# How do I get a cavity's linewidth and cooperativity from the temperatures of an atom cooled in it?

## Question

A single $^{85}$Rb atom (mass 84.91 amu) sits in a high-finesse Fabry–Perot cavity of length 0.5 mm, with its axis along $z$. It is lit from the side by two equally strong beams of wavelength 780 nm, travelling along $\pm x$ and polarised along $y$. The laser is far from the atomic resonances and lies on the red side of one cavity mode, so that $\Delta=\omega_L-\omega_c$ is negative.

For three detunings I have the rate $\gamma$ at which the mean velocity decays, and the steady temperatures along $z$ and $x$. The readings were made up for an exercise and rounded. Their errors are independent, with relative standard deviations of 5% for $\gamma$ and 3% for each temperature.

| $-\Delta/2\pi$ (MHz) | $\gamma$ (s⁻¹) | $T_z$ (mK) | $T_x$ (mK) |
|---|---|---|---|
| 2.0 | 195 | 0.131 | 0.197 |
| 4.0 | 132 | 0.126 | 0.201 |
| 8.0 | 43 | 0.228 | 0.481 |

I want the cavity linewidth $\kappa$, the cooperativity $C$ and the free-space scattering rate $\Gamma_{\rm sc}$, with error bars. I tried setting the lowest temperature equal to $\hbar\kappa/4k_B$, which gives $\kappa/2\pi$ = 10.5 MHz. Is that legitimate? Why do the two temperatures differ? And how can this be solved without knowing anything about the levels of rubidium?

## Answer

Your estimate counts the recoil of the photons scattered into the cavity and omits the recoil of those scattered into free space. The second kind heats $x$ and $z$ by different amounts, so the difference $T_x-T_z$ measures it and lets you subtract it. Each row of your table then determines all three unknowns, and the three rows together test the model.

### 1. Premises and conventions

All frequencies are angular. The linewidth $\kappa$ is the full width at half maximum of the cavity resonance, equal to the decay rate of the stored energy. The rate $\Gamma_{\rm sc}$ is the free-space scattering rate **per beam**. One wave number $k=\omega/c$ serves for the laser and the mode. The model rests on these premises:

- The atom is a point particle of mass $m$ with a linear, scalar polarisability $\alpha$. It scatters without changing its internal state, and $\Gamma_{\rm sc}$ does not depend on its velocity.
- It stays near the cavity axis, where the mode, polarised along $y$, has the profile $\cos kz$. Its coupling to the mode is kept to lowest order, so it neither shifts nor broadens the resonance.
- It moves freely between scattering events, with optical potentials left out. Its position is uniformly distributed on the scale of a wavelength, so interference terms average to zero and rates add.
- Scattering events are independent, and they are rare on the time scale $1/\kappa$.
- Doppler shifts are small compared with $\kappa/2$, and the force is kept to first order in the velocity.

### 2. The rate of scattering into the cavity

One beam, of amplitude $E_L$ and wave vector $\mathbf k_L$, induces a dipole of amplitude $\mu=|\alpha|E_L$. Dividing the Larmor power $\mu^2\omega^4/12\pi\varepsilon_0c^3$ by $\hbar\omega$ gives

$$\Gamma_{\rm sc}=\frac{\mu^2k^3}{12\pi\varepsilon_0\hbar}.$$

The field of the mode is $E_1\cos kz\,(a+a^\dagger)$ with $E_1=\sqrt{\hbar\omega/2\varepsilon_0V}$, where $V$ is the volume integral of the squared mode profile. In the rotating-wave approximation the dipole drives the mode with strength $\eta=\mu E_1/2\hbar$. In the frame rotating at the laser frequency the mode amplitude obeys

$$\dot a=\left(i\Delta-\frac\kappa2\right)a+i\eta\,e^{i\mathbf k_L\cdot\mathbf r}\cos kz .$$

Splitting the cosine into exponentials turns the drive into two terms $(i\eta/2)e^{i\mathbf q\cdot\mathbf r}$, with $\mathbf q=\mathbf k_L\mp k\hat{\mathbf z}$. Along the path $\mathbf r=\mathbf r_0+\mathbf vt$ each term produces the steady response

$$a_{\mathbf q}=\frac{(i\eta/2)\,e^{i\mathbf q\cdot\mathbf r}}{\kappa/2-i(\Delta-\mathbf q\cdot\mathbf v)} .$$

Photons leave the cavity at the rate $\kappa|a|^2$. The cross term between the two responses vanishes in the average over position, so each channel $\mathbf q$ has its own rate $\kappa|a_{\mathbf q}|^2$:

$$R_{\mathbf q}=C\,\Gamma_{\rm sc}\,\mathcal L(\Delta-\mathbf q\cdot\mathbf v),\qquad \mathcal L(s)=\frac1{1+4s^2/\kappa^2}, \tag{1}$$

$$C=\frac{\eta^2}{\kappa\Gamma_{\rm sc}}=\frac{3\pi c}{2k^2V\kappa}. \tag{2}$$

This defines $C$ per running-wave component of the mode. An atom at rest at an antinode, driven by one beam on cavity resonance, would scatter into the mode at the rate $4C\Gamma_{\rm sc}$.

The dipole amplitude has cancelled from (2), so $C$ is a property of the cavity and the wavelength. The level structure of the atom enters (1) through the single factor $\Gamma_{\rm sc}$, which you are fitting anyway. That answers your last question.

The factor $e^{i\mathbf q\cdot\mathbf r}$ gives the atom a momentum $\hbar\mathbf q$ for each photon. With both beams there are four channels, $\mathbf q=k(\pm\hat{\mathbf x}\pm\hat{\mathbf z})$. The recoil lowers the scattered frequency by $\hbar q^2/2m=\hbar k^2/m$ in all four. I count this common shift into $\omega_c$ and take your detunings to be measured from the resonance so defined. Since $q_y=0$, the motion along $y$ does not enter the rates.

### 3. Friction and temperature

The mean forces from free-space scattering of the two beams cancel, which leaves $\mathbf F=\sum_{\mathbf q}\hbar\mathbf q\,R_{\mathbf q}$. In the $xz$ plane the four channels satisfy $\sum\mathbf q=0$ and $\sum q_iq_j=4k^2\delta_{ij}$. Expanding (1) to first order in the velocity therefore gives

$$\mathbf F=-4\hbar k^2C\,\Gamma_{\rm sc}\,\mathcal L'(\Delta)\,\mathbf v=-m\gamma\,\mathbf v$$

for motion in that plane. With the reduced detuning $u=-2\Delta/\kappa$, the damping rate is

$$\gamma=\frac{16\hbar k^2}{m\kappa}\,C\,\Gamma_{\rm sc}\,\frac{u}{(1+u^2)^2}. \tag{3}$$

It is positive for red detuning, $u>0$. In that case the channels whose kick opposes the velocity are Doppler-shifted towards the cavity resonance, and they are favoured over the others.

Each cavity photon kicks the atom by $\pm\hbar k$ along both axes. A free-space photon emitted in the direction $\mathbf n$ kicks it by $\hbar(\mathbf k_L-k\mathbf n)$. The dipole pattern $(3/8\pi)(1-n_y^2)$ gives $\langle\mathbf n\rangle=0$ and $\langle n_x^2\rangle=\langle n_z^2\rangle=2/5$. The mean square free-space kick along axis $i$ is thus $\xi_i\hbar^2k^2$, with

$$\xi_z=\frac25,\qquad \xi_x=1+\frac25=\frac75 .$$

The extra unit along $x$ is the momentum of the incident photon, and it is the reason why your two temperatures differ. Adding the independent kicks, with their rates taken at $\mathbf v=0$, gives

$$\frac{d\langle p_i^2\rangle}{dt}=-2\gamma\langle p_i^2\rangle+\hbar^2k^2\,\Gamma_{\rm sc}\left(\frac{4C}{1+u^2}+2\xi_i\right). \tag{4}$$

Define $k_BT_i=\langle p_i^2\rangle/m$ in the steady state. Then (3) and (4) give

$$T_i=T_0\left[1+\xi_i\,\frac{1+u^2}{2C}\right],\qquad k_BT_0=\frac{\hbar\kappa}{8}\,\frac{1+u^2}{u}=\frac{\hbar(\kappa^2+4\Delta^2)}{16|\Delta|}. \tag{5}$$

The polarisability, the intensity and the mass have all dropped out. The temperature $T_0$ is smallest at $\Delta=-\kappa/2$, where

$$k_BT_i=\frac{\hbar\kappa}{4}\left(1+\frac{\xi_i}{C}\right). \tag{6}$$

Your formula is the limit $C\to\infty$ of (6). At finite $C$, even at this detuning, it returns $\kappa(1+2/5C)$ in place of $\kappa$, where $2/5C$ means $2/(5C)$.

### 4. Inverting one row

By (5), $T_i$ is linear in $\xi_i$. Extrapolating the two temperatures to $\xi=0$ gives the intercept $T_0$, and since $\xi_x-\xi_z=1$ their difference is the slope $S$:

$$T_0=\frac{7T_z-2T_x}{5},\qquad S=T_x-T_z .$$

The second part of (5) now gives $\kappa$, and hence $u$. The first part gives $C$. Subtracting the steady states of (4) for the two axes gives $\Gamma_{\rm sc}$:

$$\kappa=\sqrt{\frac{16|\Delta|k_BT_0}{\hbar}-4\Delta^2},\qquad C=\frac{(1+u^2)\,T_0}{2S},\qquad \Gamma_{\rm sc}=\frac{m\gamma\,k_BS}{\hbar^2k^2}. \tag{7}$$

A solution with positive parameters exists, and is unique, when $\gamma>0$, $S>0$ and $k_BT_0>\hbar|\Delta|/4$. All three of your rows meet these conditions.

### 5. How the errors of one row carry through

Let $\epsilon_\gamma,\epsilon_z,\epsilon_x$ be the relative errors of the three readings, with standard deviations $\sigma_\gamma,\sigma_T,\sigma_T$. Take the detuning as free of error for now. To first order,

$$\delta\ln T_0=A_z\epsilon_z-A_x\epsilon_x,\qquad A_z=\frac{7T_z}{5T_0},\quad A_x=\frac{2T_x}{5T_0},$$

$$\delta\ln S=B_x\epsilon_x-B_z\epsilon_z,\qquad B_i=\frac{T_i}{S}.$$

At fixed $\Delta$, equation (5) gives $\delta\ln T_0=2\,\delta\ln\kappa/(1+u^2)$. Since $u\propto1/\kappa$, it follows that $\delta\ln(1+u^2)=-u^2\,\delta\ln T_0$. The logarithmic differentials of (7) are then

$$\delta\ln\kappa=\frac{1+u^2}{2}\,\delta\ln T_0,\qquad \delta\ln C=(1-u^2)\,\delta\ln T_0-\delta\ln S,\qquad \delta\ln\Gamma_{\rm sc}=\epsilon_\gamma+\delta\ln S .$$

The quantities $T_0$ and $S$ come from the same two readings, so their errors are correlated. Collect the coefficients of the independent errors first, and then add in quadrature:

$$\frac{\sigma_\kappa}{\kappa}=\frac{1+u^2}{2}\,\sigma_T\sqrt{A_z^2+A_x^2},$$

$$\frac{\sigma_C}{C}=\sigma_T\sqrt{\left[(1-u^2)A_z+B_z\right]^2+\left[(1-u^2)A_x+B_x\right]^2},$$

$$\frac{\sigma_\Gamma}{\Gamma_{\rm sc}}=\sqrt{\sigma_\gamma^2+\sigma_T^2\left(B_z^2+B_x^2\right)} .$$

With these first-order errors your rows give:

| $-\Delta/2\pi$ (MHz) | $T_0$ (mK) | $\kappa/2\pi$ (MHz) | $C$ | $\Gamma_{\rm sc}$ (ms⁻¹) |
|---|---|---|---|---|
| 2.0 | 0.105 | 7.33 ± 0.27 | 1.03 ± 0.15 | 34.7 ± 4.1 |
| 4.0 | 0.096 | 8.00 ± 0.48 | 1.28 ± 0.12 | 26.7 ± 2.9 |
| 8.0 | 0.127 | 9.1 ± 1.6 | 1.03 ± 0.14 | 29.3 ± 2.4 |

The relative error of $\kappa$ grows from 3.7% in the first row to 18% in the last, although the readings are equally precise. Two factors cause this. For large $u$, $k_BT_0$ tends to $\hbar|\Delta|/4$, which does not contain $\kappa$, and this loss of sensitivity appears as the factor $(1+u^2)/2$. The free-space share of the heating also grows with $u$, so $T_0$ becomes a difference of larger terms and $A_z$ and $A_x$ increase.

### 6. Using all nine readings

The three estimates from one row share their input errors, so a joint fit has to keep track of their correlations. Take as parameters $\theta=(\ln\kappa,\ln C,\ln\Gamma_{\rm sc})$, and let $y$ be the column of the logarithms of the nine readings. Minimise

$$\chi^2=[y-y(\theta)]^{\mathsf T}\,W\,[y-y(\theta)],$$

where $y(\theta)$ follows from (3) and (5), and $W$ is diagonal with entries $1/\sigma_\gamma^2$ or $1/\sigma_T^2$. Each detuning contributes three rows to the Jacobian $J=\partial y/\partial\theta$:

$$\frac{\partial\ln\gamma}{\partial\theta}=\left(\frac{2(u^2-1)}{1+u^2},\;1,\;1\right),\qquad \frac{\partial\ln T_i}{\partial\theta}=\left(\frac{2(1-f_iu^2)}{1+u^2},\;-f_i,\;0\right). \tag{8}$$

Here

$$f_i=\frac{\xi_i(1+u^2)}{2C+\xi_i(1+u^2)}$$

is the fraction of the heating along axis $i$ that comes from free-space scattering.

Equation (8) shows what each kind of reading can determine. The last two entries for $\gamma$ are equal, so damping rates fix the product $C\Gamma_{\rm sc}$ and cannot separate its factors. Temperatures carry no information on $\Gamma_{\rm sc}$. Their sensitivity to $C$ is $f_i$, which vanishes as $C\to\infty$.

Linearising $y(\theta)$ about a trial point and setting the gradient of $\chi^2$ to zero gives the Gauss–Newton step

$$\theta\to\theta+M\,[y-y(\theta)],\qquad M=(J^{\mathsf T}WJ)^{-1}J^{\mathsf T}W .$$

In the linearised model the same matrix carries errors of the data into errors of the parameters, $\delta\theta=M\,\delta y$. The data have the covariance $W^{-1}$, so the parameters have the covariance

$$\Sigma=MW^{-1}M^{\mathsf T}=(J^{\mathsf T}WJ)^{-1}. \tag{9}$$

I started from the solution for the middle row and took two steps. A third step changes no parameter by as much as one part in a thousand. The result is:

| Parameter | Fitted value | Relative error |
|---|---|---|
| $\kappa/2\pi$ | 7.61 ± 0.09 MHz | 1.2% |
| $C$ | 1.20 ± 0.03 | 2.6% |
| $\Gamma_{\rm sc}$ | 30.0 ± 1.2 ms⁻¹ | 3.9% |

The minimum is $\chi^2$ = 4.2. Its expectation for nine readings and three parameters is 6, so the residuals are no larger than the stated errors lead you to expect. Your first estimate of $\kappa$ is too high by 38%.

The correlation coefficient of $\ln C$ and $\ln\Gamma_{\rm sc}$ is -0.67. It is negative because the damping rates constrain the product. That product has the relative error $\sqrt{\Sigma_{22}+\Sigma_{33}+2\Sigma_{23}}$ = 2.9%, which is smaller than the error of $\Gamma_{\rm sc}$ alone.

### 7. Errors that the readings share

Equation (9) holds for independent errors. For a shared error, insert its pattern $\delta y$ into $\delta\theta=M\,\delta y$.

**Temperature scale.** If all temperatures read high by the same small fraction, $\delta y$ equals that fraction in the six temperature entries and zero in the other three.

**Zero of the detuning.** Suppose that each true $|\Delta|$ exceeds the listed value by $\zeta$. Multiplying both $\kappa$ and $\Delta$ by a common factor, at fixed $C$ and $\Gamma_{\rm sc}$, multiplies $T_i$ by that factor and divides $\gamma$ by it. The derivatives with respect to the detuning therefore follow from the first entries of (8), and

$$\delta\ln T_i=\left(1-\frac{\partial\ln T_i}{\partial\ln\kappa}\right)\frac{\zeta}{|\Delta|},\qquad \delta\ln\gamma=-\left(1+\frac{\partial\ln\gamma}{\partial\ln\kappa}\right)\frac{\zeta}{|\Delta|}.$$

For an assumed scale error of 3% and an assumed offset $\zeta/2\pi$ of 0.1 MHz, the fitted values are displaced from the true ones as follows:

| Shared error | Shift of $\kappa$ | Shift of $C$ | Shift of $\Gamma_{\rm sc}$ |
|---|---|---|---|
| Temperature scale | 0.9% | -5.5% | 5.4% |
| Detuning offset | -1.5% | -2.2% | 0.7% |

A scale error as large as the error of one temperature reading thus moves $C$ by more than its error bar from (9). To quote that error bar, you need the temperature scale to be known better than a single reading.

### 8. What the fitted model implies

**The cavity.** For the length $\ell$ that you give, the finesse is $\pi c/\ell\kappa$ = 3.94 × 10⁴, with the same relative error as $\kappa$. Equation (2) gives the mode volume $V$ = 3.78 × 10⁻⁴ mm³. Since $V\propto1/\kappa C$, its relative error is $\sqrt{\Sigma_{11}+\Sigma_{22}+2\Sigma_{12}}$ = 3.0%.

**The lowest temperature.** The fit gives $\hbar\kappa/4k_B$ = 0.0913 mK. At $\Delta=-\kappa/2$, equation (6) raises this to $T_z$ = 0.122 mK and $T_x$ = 0.198 mK. To find the best detuning for the axial motion, put $\beta=\xi_z/2C$ and write (5) as

$$k_BT_z=\frac{\hbar\kappa}{8}\left[\frac{1+\beta}{u}+(1+2\beta)\,u+\beta u^3\right].$$

The bracket is convex for $u>0$ and has the slope $4\beta>0$ at $u=1$, so its minimum lies at a smaller detuning than $\kappa/2$. Setting the derivative to zero gives

$$u_*^2=\frac{\sqrt{1+16\beta+16\beta^2}-1-2\beta}{6\beta}.$$

This corresponds to $-\Delta/2\pi$ = 3.17 MHz, where $T_z$ = 0.119 ± 0.001 mK. Because $\partial T_z/\partial\Delta=0$ there, the uncertainty of the best detuning drops out to first order. The relative error is then $\sqrt{j\,\Sigma\,j^{\mathsf T}}$, with $j$ the row (8) for $T_z$ at $u_*$.

Both temperatures lie above the cavity part $T_0$ at every detuning, and only $T_0$ comes down to $\hbar\kappa/4k_B$ = 0.0913 mK, the value that your estimate assigned to $T_z$. The curves show (5) against the detuning for the fitted $\kappa/2\pi$ = 7.61 MHz and $C$ = 1.20, and the points are your six temperature readings. The excess over $T_0$ is the heating by free-space recoil, which is 7/2 times as large along $x$ as along $z$ and grows steeply at large detuning.

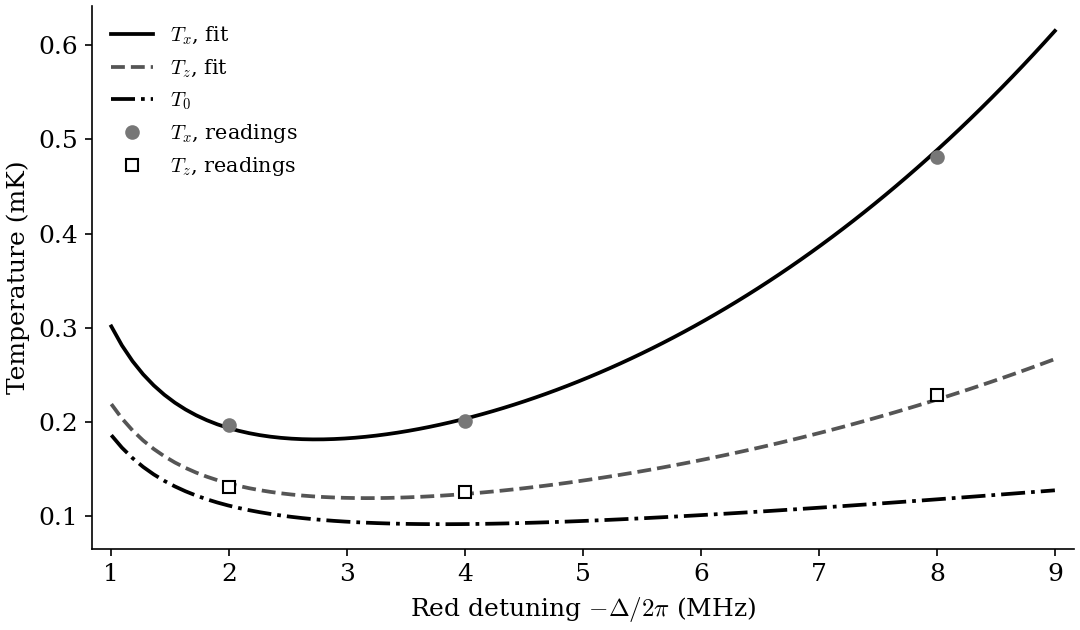

**The two smallness premises.** The root mean square Doppler shift in any channel is $k\sqrt{k_B(T_x+T_z)/m}$. In your hottest row it is 0.089 times $\kappa/2$, which is less than a tenth. Since $\mathcal L\le1$, the mean number of scattering events in a time $1/\kappa$ is at most $(4C+2)\Gamma_{\rm sc}/\kappa$ = 0.0043, which is less than a hundredth. The fitted parameters therefore satisfy the premises of small Doppler shifts and rare kicks under which (3) and (5) were derived.